Dipole-induced-dipole increment of the second hyperpolarisability

In an applied field each molecule of a pair also feels the dipole induced in its partner. The second hyperpolarisability of the pair therefore differs from the sum for the separate molecules. For two spheres at a distance r, the tensor components change in order r⁻³ and the isotropic mean changes in order r⁻⁶.

1. Model and conventions

The molecules n = 1, 2 are fixed on the z axis at a distance r. SI units are used and all fields are static. There are four premises.

(P1) Each molecule is a polarisable point with an isotropic, inversion-symmetric response, called a sphere below. It has no permanent moment. A field F at its position induces the dipole

μₙ = αₙF + (γₙ/6)(F·F)F + O(F⁵).   (1)

The polarisability αₙ > 0 and the second hyperpolarisability γₙ are those of the isolated molecule and do not depend on r. The factor 1/6 fixes the Taylor-series convention for γₙ.

(P2) The sole interaction is the point-dipole field. A dipole μ on one sphere produces the field Tμ at the other, where

T = D/(4πε₀r³),   D = diag(−1, −1, 2).   (2)

The diagonal elements of T are written t_k, with k = x, y, z.

(P3) The dipoles have definite values, without thermal or quantum fluctuations. The increment obtained under (P1) to (P3) is called the classical, or dipole-induced-dipole, part.

(P4) The applied field E is uniform, and the state of the pair is the one that goes continuously to zero dipoles as E → 0. With the polarisability volumes aₙ = αₙ/(4πε₀) and the ratios λₙ = aₙ/r³, the distance satisfies 4λ₁λ₂ < 1, that is, r³ > 2√(a₁a₂).

The tensors of the pair are defined by the expansion of the total dipole μ = μ₁ + μ₂:

μ_i = Σ_j α_ij E_j + (1/6) Σ_jkl γ_ijkl E_j E_k E_l + …,   (3)

where γ_ijkl is the third derivative of μ_i with respect to E_j, E_k and E_l at zero field. For a unit vector u along the field, the directional hyperpolarisability and the isotropic mean are

Γ(u) = Σ_ijkl γ_ijkl u_i u_j u_k u_l,   ⟨γ⟩ = ⟨Γ(u)⟩.   (4)

The brackets give equal weight to all directions of u, which is equivalent to averaging over all orientations of the pair in a fixed field. The increment Δ of a quantity is its value at r minus its value at infinite separation.

2. Result

The local-field factors of sphere 1, parallel and perpendicular to the pair axis, are

f₁∥ = (1 + 2λ₂)/(1 − 4λ₁λ₂),   f₁⊥ = (1 − λ₂)/(1 − λ₁λ₂).   (5)

Those of sphere 2 follow by exchanging the labels. Each of the four indices of the hyperpolarisability carries one such factor:

γ_zzzz = Σₙ γₙ fₙ∥⁴,
γ_xxxx = 3γ_xxyy = Σₙ γₙ fₙ⊥⁴,
γ_xxzz = (1/3) Σₙ γₙ fₙ∥² fₙ⊥².   (6)

The other non-zero components follow by permuting the indices and by exchanging x and y. With S = a₁γ₂ + a₂γ₁, the increments are, up to terms of order r⁻⁶,

Δγ_zzzz = 8S/r³,   Δγ_xxxx = −4S/r³,
Δγ_xxzz = (2/3)S/r³,   Δγ_xxyy = −(4/3)S/r³.   (7)

The isotropic mean is

⟨γ⟩ = (1/15) Σₙ γₙ (3fₙ∥⁴ + 4fₙ∥²fₙ⊥² + 8fₙ⊥⁴).   (8)

Its increment has no r⁻³ term:

Δ⟨γ⟩ = [(36/5)(a₂²γ₁ + a₁²γ₂) + 8a₁a₂(γ₁ + γ₂)]/r⁶ + O(r⁻⁹).   (9)

For like spheres, with a₁ = a₂ = a, γ₁ = γ₂ = γ and λ = a/r³ < 1/2, the factors reduce to

f∥ = 1/(1 − 2λ),   f⊥ = 1/(1 + λ).   (10)

The leading increments are then Δγ_zzzz = 16aγ/r³ and Δγ_xxxx = −8aγ/r³, and

Δ⟨γ⟩ = (152/5) a²γ/r⁶ + (256/5) a³γ/r⁹ + O(r⁻¹²).   (11)

For like spheres Δ⟨γ⟩ has the sign of γ throughout the range 0 < λ < 1/2.

Values for a model of CF₄–CF₄

Let a CF₄–CF₄ pair be represented by two like spheres with the assumed parameters a = 3 Å³ and γ = 6 × 10⁻⁶² C m⁴ V⁻³. The spherical response is part of this model, and the numbers that follow are the model's, not those of CF₄. Premise (P4) requires r > 1.82 Å. The table gives the increments from (6), (8) and (10), with the leading terms 16λ, −8λ and (152/5)λ² in parentheses.

r in Å | λ | Δγ_zzzz/γ | Δγ_xxxx/γ | Δ⟨γ⟩/γ
5 | 0.0240 | 0.435 (0.384) | −0.181 (−0.192) | 0.0183 (0.0175)
7 | 0.00875 | 0.146 (0.140) | −0.0685 (−0.0700) | 0.00236 (0.00233)
10 | 0.00300 | 0.0487 (0.0480) | −0.0238 (−0.0240) | 2.75 × 10⁻⁴ (2.74 × 10⁻⁴)

At r = 5 Å the mean increment is 1.10 × 10⁻⁶³ C m⁴ V⁻³, which is 4.21 per cent of the axial increment. Doubling the distance to 10 Å divides the axial increment by 8.93 and the mean increment by 66.6. The leading terms alone give the divisors 8 and 64.

The mean increment falls off twice as steeply as the axial and transverse increments at large r in the logarithmic plot, where the slopes approach −6 and −3. The curves show the magnitudes of the full increments from (6), (8) and (10), divided by γ, together with their leading terms for a = 3 Å³. As the spheres approach each other, the axial and mean increments rise above their leading terms, while the magnitude of the negative increment Δγ_xxxx falls below 8λγ.

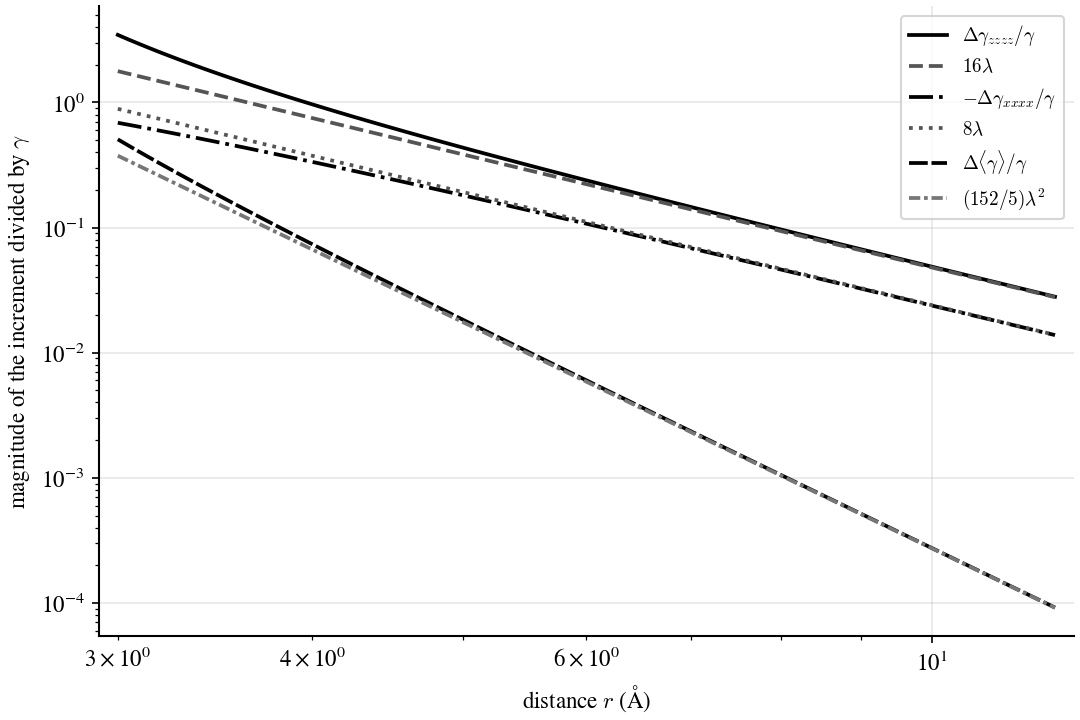

3. First derivation: self-consistent fields and tensor contraction

This route solves the equations for the local fields order by order in E and reads the tensor from the cubic part of the dipole.

Field equations. By (P2) the fields at the two spheres are

F₁ = E + Tμ₂,   F₂ = E + Tμ₁,   (12)

with μₙ given by (1). Write μₙ = μₙ⁽¹⁾ + μₙ⁽²⁾ + μₙ⁽³⁾ + …, where the superscript is the order in E, and expand Fₙ in the same way. Since T is diagonal, the unknowns of each order separate into three pairs, one for each Cartesian direction k.

First order. Here μₙ⁽¹⁾ = αₙFₙ⁽¹⁾, and the k components obey

F₁k⁽¹⁾ = E_k + α₂t_k F₂k⁽¹⁾,   F₂k⁽¹⁾ = E_k + α₁t_k F₁k⁽¹⁾.

The determinant of this system is Z_k = 1 − α₁α₂t_k², which is positive by (P4). Substituting the second equation into the first gives Z_k F₁k⁽¹⁾ = (1 + α₂t_k)E_k. Hence Fₙk⁽¹⁾ = fₙk E_k, with

f₁k = (1 + α₂t_k)/Z_k,   f₂k = (1 + α₁t_k)/Z_k.   (13)

By (2), αₙt_z = 2λₙ and αₙt_x = αₙt_y = −λₙ, so these are the factors (5).

Second order. Equation (1) has no quadratic term. The second-order dipoles therefore obey a homogeneous system with the same non-zero determinant, and they vanish.

Third order. The cubic term of (1), evaluated with the first-order field, acts as a source dipole on each sphere:

sₙ = (γₙ/6)(Fₙ⁽¹⁾·Fₙ⁽¹⁾)Fₙ⁽¹⁾.

Each sphere also responds linearly to the third-order field of its partner, so that

μ₁k⁽³⁾ = s₁k + α₁t_k μ₂k⁽³⁾,   μ₂k⁽³⁾ = s₂k + α₂t_k μ₁k⁽³⁾.   (14)

The solution is

μ₁k⁽³⁾ = (s₁k + α₁t_k s₂k)/Z_k,   μ₂k⁽³⁾ = (s₂k + α₂t_k s₁k)/Z_k.

On adding the two, s₁k acquires the coefficient (1 + α₂t_k)/Z_k and s₂k the coefficient (1 + α₁t_k)/Z_k. By (13),

μ_k⁽³⁾ = f₁k s₁k + f₂k s₂k.   (15)

The source contains three local-field factors, one for each incoming field. Equation (15) supplies the fourth: a source dipole polarises the pair, and the total dipole is the source multiplied by the same factor that relates the local field to the applied field.

The tensor. Define the diagonal matrices Lₙ = diag(fₙ⊥, fₙ⊥, fₙ∥) and Mₙ = Lₙ². Inserting the sources in (15) gives

μ⁽³⁾ = Σₙ (γₙ/6)(E·MₙE) MₙE.   (16)

Three derivatives with respect to the field can be distributed over the three factors E in six ways. These are equal in pairs because Mₙ is symmetric, so

γ_ijkl = Σₙ (γₙ/3)(Mₙ,ij Mₙ,kl + Mₙ,ik Mₙ,jl + Mₙ,il Mₙ,jk).   (17)

For four equal indices all three products contribute. For xxzz and xxyy one product contributes. If any index value occurs an odd number of times, all three vanish. This proves (6).

To first order in r⁻³, f₁∥ = 1 + 2λ₂ and f₁⊥ = 1 − λ₂. To the same order,

f₁∥⁴ = 1 + 8λ₂,   f₁⊥⁴ = 1 − 4λ₂,   f₁∥²f₁⊥² = 1 + 2λ₂.

The terms equal to 1 give the values at infinite separation. Multiplying the remainders by γ₁, adding the terms of sphere 2 and using γ₁λ₂ + γ₂λ₁ = S/r³ proves (7).

The mean. The average ⟨u_i u_j u_k u_l⟩ is invariant under rotations and symmetric in its indices, so it is a multiple of the symmetric sum of products of two Kronecker deltas. Contracting i with j and k with l gives 1 for the average and 9 + 3 + 3 = 15 for that sum. Therefore

⟨u_i u_j u_k u_l⟩ = (δ_ij δ_kl + δ_ik δ_jl + δ_il δ_jk)/15.   (18)

Equations (4), (17) and (18) give

⟨γ⟩ = (1/5) Σ_ij γ_iijj = (1/15) Σₙ γₙ [(tr Mₙ)² + 2 tr(Mₙ²)].   (19)

With tr Mₙ = fₙ∥² + 2fₙ⊥² and tr(Mₙ²) = fₙ∥⁴ + 2fₙ⊥⁴, this is (8).

For the expansion in distance, write (13) in matrix form, with 1 standing for the unit matrix. Up to terms of order r⁻⁹,

L₁ = 1 + λ₂D + λ₁λ₂D²,
M₁ = 1 + 2λ₂D + (λ₂² + 2λ₁λ₂)D²,
M₁² = 1 + 4λ₂D + (6λ₂² + 4λ₁λ₂)D².   (20)

The terms of order r⁻³ drop out of both traces because tr D = 0. Since tr(D²) = 6, the square bracket in (19) for sphere 1 becomes

9 + 36(λ₂² + 2λ₁λ₂) + 6 + 12(6λ₂² + 4λ₁λ₂) = 15 + 108λ₂² + 120λ₁λ₂.

Division by 15 shows that sphere 1 contributes γ₁[(36/5)λ₂² + 8λ₁λ₂] to the increment. Adding the contribution of sphere 2 proves (9).

Like spheres. For λ₁ = λ₂ = λ, the factors 1 + 2λ and 1 − λ cancel in (5), which leaves (10). The binomial series give

f∥⁴ = 1 + 8λ + 40λ² + 160λ³ + …,
f∥²f⊥² = 1 + 2λ + 7λ² + 16λ³ + …,
f⊥⁴ = 1 − 4λ + 10λ² − 20λ³ + ….

With the weights 3, 4 and 8 of (8), their sum is 15 + 228λ² + 384λ³ + …. Multiplying by 2γ/15 and subtracting 2γ proves (11).

4. Second derivation: energy minimum and angular integration

This route treats the dipoles as the coordinates of two coupled anharmonic oscillators. It obtains the hyperpolarisability from the part of the minimum energy that is quartic in E, and it uses no result of Section 3.

Energy of one sphere. Let the work needed to give sphere n a dipole p, of magnitude p, be

wₙ(p) = p²/(2αₙ) − γₙp⁴/(24αₙ⁴) + O(p⁶).   (21)

In a field F, the function wₙ − p·F is stationary when p is parallel to F and F = p/αₙ − γₙp³/(6αₙ⁴) + O(p⁵). Inverting this series gives p = αₙF + γₙF³/6 + O(F⁵). The constants in (21) are thus those of (1).

Energy of the pair. With the dipole–dipole energy of (P2), the pair has the energy

U = w₁(p₁) + w₂(p₂) − p₁·Tp₂ − E·(p₁ + p₂).   (22)

Let W(E) be the value of U at the local minimum that lies at p₁ = p₂ = 0 for zero field. Because U is stationary there, the derivative of W with respect to E equals the explicit derivative of U, which is −(p₁ + p₂). Integrating (3) then gives

W = −(1/2) Σ_ij α_ij E_i E_j − (1/24) Γ(u) E⁴ + …,   (23)

where E now also denotes the magnitude of the field and u its direction. Split the energy as U = U₀ + V. The part U₀ contains the terms linear and quadratic in the dipoles, and

V = −Σₙ γₙpₙ⁴/(24αₙ⁴) + O(p⁶).

Normal modes. For each direction k introduce coordinates ξ_k and η_k by

p₁k = √(α₁/2) (ξ_k + η_k),   p₂k = √(α₂/2) (ξ_k − η_k).

The two quadratic self-energies add up to (ξ_k² + η_k²)/2. The coupling becomes −σ_k(ξ_k² − η_k²)/2, with σ_k = t_k√(α₁α₂). With c₊ = (√α₁ + √α₂)/√2 and c₋ = (√α₁ − √α₂)/√2,

U₀ = Σ_k [(1 − σ_k)ξ_k²/2 + (1 + σ_k)η_k²/2 − E_k(c₊ξ_k + c₋η_k)].   (24)

Here σ_z = 2√(λ₁λ₂) and σ_x = σ_y = −√(λ₁λ₂). The smallest of the six stiffnesses is 1 − σ_z, and it is positive by (P4). The quadratic form is therefore positive definite. Completing the squares places the minimum of U₀ at

ξ_k = c₊E_k/(1 − σ_k),   η_k = c₋E_k/(1 + σ_k).

Transforming back gives the dipole of sphere 1 at this harmonic minimum:

p₁k⁰ = √α₁ (√α₁ + σ_k√α₂) E_k/(1 − σ_k²) = α₁E_k (1 + α₂t_k)/(1 − α₁α₂t_k²).   (25)

The coefficient of α₁E_k is f₁∥ of (5) for k = z and f₁⊥ for k = x, y. The dipole of sphere 2 follows by exchanging the labels.

The quartic energy. Collect the six dipole components in one vector p⁰ + δ, and let K be the matrix of second derivatives of U₀. Since p⁰ minimises U₀,

U = U₀(p⁰) + (1/2) δ·Kδ + V(p⁰ + δ).

At the minimum of U, Kδ = −∇V. The vector p⁰ is of order E, the gradient of V is cubic in the dipoles, and K is invertible, so δ is of order E³. Both δ·Kδ and V(p⁰ + δ) − V(p⁰) are then of order E⁶. Hence

W = U₀(p⁰) + V(p⁰) + O(E⁶).   (26)

The first term is quadratic in E, and the whole quartic energy is contained in V(p⁰). Comparison with (23) gives Γ(u)E⁴ = Σₙ γₙ(pₙ⁰/αₙ)⁴. The four local-field factors appear here together, as the fourth power of the harmonic dipole.

Let θ be the angle between the field and the pair axis. By (25), (pₙ⁰/αₙ)² = QₙE², and so

Γ(θ) = Σₙ γₙQₙ²,   Qₙ = fₙ∥² cos²θ + fₙ⊥² sin²θ.   (27)

Components. The tensor γ_ijkl is minus a fourth derivative of W, so it is symmetric in all its indices and is determined by Γ(u). Equation (27) is even in each component of u, so components in which an index value occurs an odd number of times vanish. For u in the xz plane, (4) then reads

Γ = γ_zzzz cos⁴θ + 6γ_xxzz cos²θ sin²θ + γ_xxxx sin⁴θ,   (28)

where 6 counts the arrangements of xxzz. Matching the three terms with those of (27) gives γ_zzzz, γ_xxzz and γ_xxxx as stated in (6). Since (27) does not depend on the azimuth, x and y are equivalent, and γ_xxxx(u_x⁴ + u_y⁴) + 6γ_xxyy u_x²u_y² is constant on the unit circle. This requires γ_xxxx = 3γ_xxyy and completes (6).

The mean. The uniform average is half the integral over cos θ from −1 to 1. It gives

⟨cos⁴θ⟩ = 1/5,   ⟨cos²θ sin²θ⟩ = 2/15,   ⟨sin⁴θ⟩ = 8/15.

Inserting these values in the expanded square in (27) proves (8).

Expansion in distance. Up to terms of order r⁻⁹, (5) gives

f₁∥² = 1 + 4λ₂ + 4(λ₂² + 2λ₁λ₂),   f₁⊥² = 1 − 2λ₂ + (λ₂² + 2λ₁λ₂).

In terms of the Legendre polynomial P₂ = (3cos²θ − 1)/2, and to the same order,

Q₁ = 1 + 4λ₂P₂ + 2(λ₂² + 2λ₁λ₂)(1 + P₂),
Q₁² = 1 + 8λ₂P₂ + 16λ₂²P₂² + 4(λ₂² + 2λ₁λ₂)(1 + P₂).   (29)

The leading increment in any direction is therefore

ΔΓ(θ) = 8S P₂(cos θ)/r³ + O(r⁻⁶).   (30)

Along the axis P₂ = 1, which gives Δγ_zzzz = 8S/r³. Across it P₂ = −1/2, which gives Δγ_xxxx = −4S/r³, and Δγ_xxyy is one third of this. The identity P₂ = cos⁴θ + (1/2)cos²θ sin²θ − (1/2)sin⁴θ, compared with (28), gives 6Δγ_xxzz = 4S/r³. This proves (7).

The orthogonality relations of the Legendre polynomials give ⟨P₂⟩ = 0 and ⟨P₂²⟩ = 1/5. The first removes (30) from the mean. The two together turn (29) into

⟨Q₁²⟩ = 1 + (16/5 + 4)λ₂² + 8λ₁λ₂ + O(r⁻⁹),

which proves (9). For like spheres the coefficient of γλ² in the increment is 2(36/5 + 8) = 152/5. By (10), the λ³ term of Q for like spheres is (32cos²θ − 4sin²θ)λ³ = (8 + 24P₂)λ³. The λ³ coefficient of Q² is then 2(8 + 24P₂) + 48P₂(1 + P₂), whose mean is 128/5. The two spheres together give 256/5, which completes (11).

Sign for like spheres. The mean of a square is at least the square of the mean. Applying this first to Q and then to the three factors f∥, f⊥, f⊥ gives

⟨Q²⟩ ≥ ⟨Q⟩² = [(f∥² + 2f⊥²)/3]² ≥ [(f∥ + 2f⊥)/3]⁴.

By (10), (f∥ + 2f⊥)/3 = (1 − λ)/(1 − λ − 2λ²), which exceeds 1 for 0 < λ < 1/2. Thus Δ⟨γ⟩ = 2γ(⟨Q²⟩ − 1) has the sign of γ in that range.

5. What each route assumes

Common premises. Both routes use (P1) to (P4): isotropic point spheres with constants independent of r, point-dipole coupling, no fluctuations, and an expansion about zero static uniform field. Both hold the positions fixed while the field is applied, and both average with weights that do not depend on the field. The mean ⟨γ⟩ is accordingly a property of a pair at fixed distance with uniformly distributed orientation. The stationarity conditions of (22) are the field equations (12) with (1) inverted, so the two routes describe the same model. Their agreement checks the algebra and leaves the premises as premises.

The field route. It starts from the response law (1) and needs no energy function. Its condition on the distance is Z_k ≠ 0 for each direction. By the implicit function theorem, this gives a unique solution that vanishes with the field and can be expanded in it. The condition also holds at distances with 4λ₁λ₂ > 1, apart from λ₁λ₂ = 1, so this route does not by itself select the range in (P4).

Inversion symmetry enters through the vanishing of the second-order dipoles, which leaves the cubic term of (1) as the sole source in (14). The equality of the outgoing factor in (15) with the incoming factor in (13) is obtained by calculation, with the same T acting in both directions. The symmetry of γ_ijkl in all four indices is therefore a result of this route. The average rests on the isotropic tensor (18), and the r⁻³ term disappears because the dipole tensor has zero trace.

The energy route. It assumes that the polarisation is reversible and is described by the energy (22), and that the pair sits at a local minimum of that energy. The symmetry of γ_ijkl in all four indices then holds from the outset, and the third-order dipoles need not be found. The scaling to normal modes uses αₙ > 0. The existence of the minimum uses positive stiffnesses in (24), which is the condition r³ > 2√(a₁a₂). At smaller distances 1 − σ_z is negative and the unpolarised state is not a minimum, so this route identifies (P4) as the stability condition of the model.

Inversion symmetry enters through the absence of a cubic term in (21). This makes the shift δ of order E³ and keeps it out of the quartic energy in (26). The average rests on the axial symmetry of the pair and on the orthogonality of the Legendre polynomials, and the r⁻³ term disappears because its angular dependence is P₂(cos θ).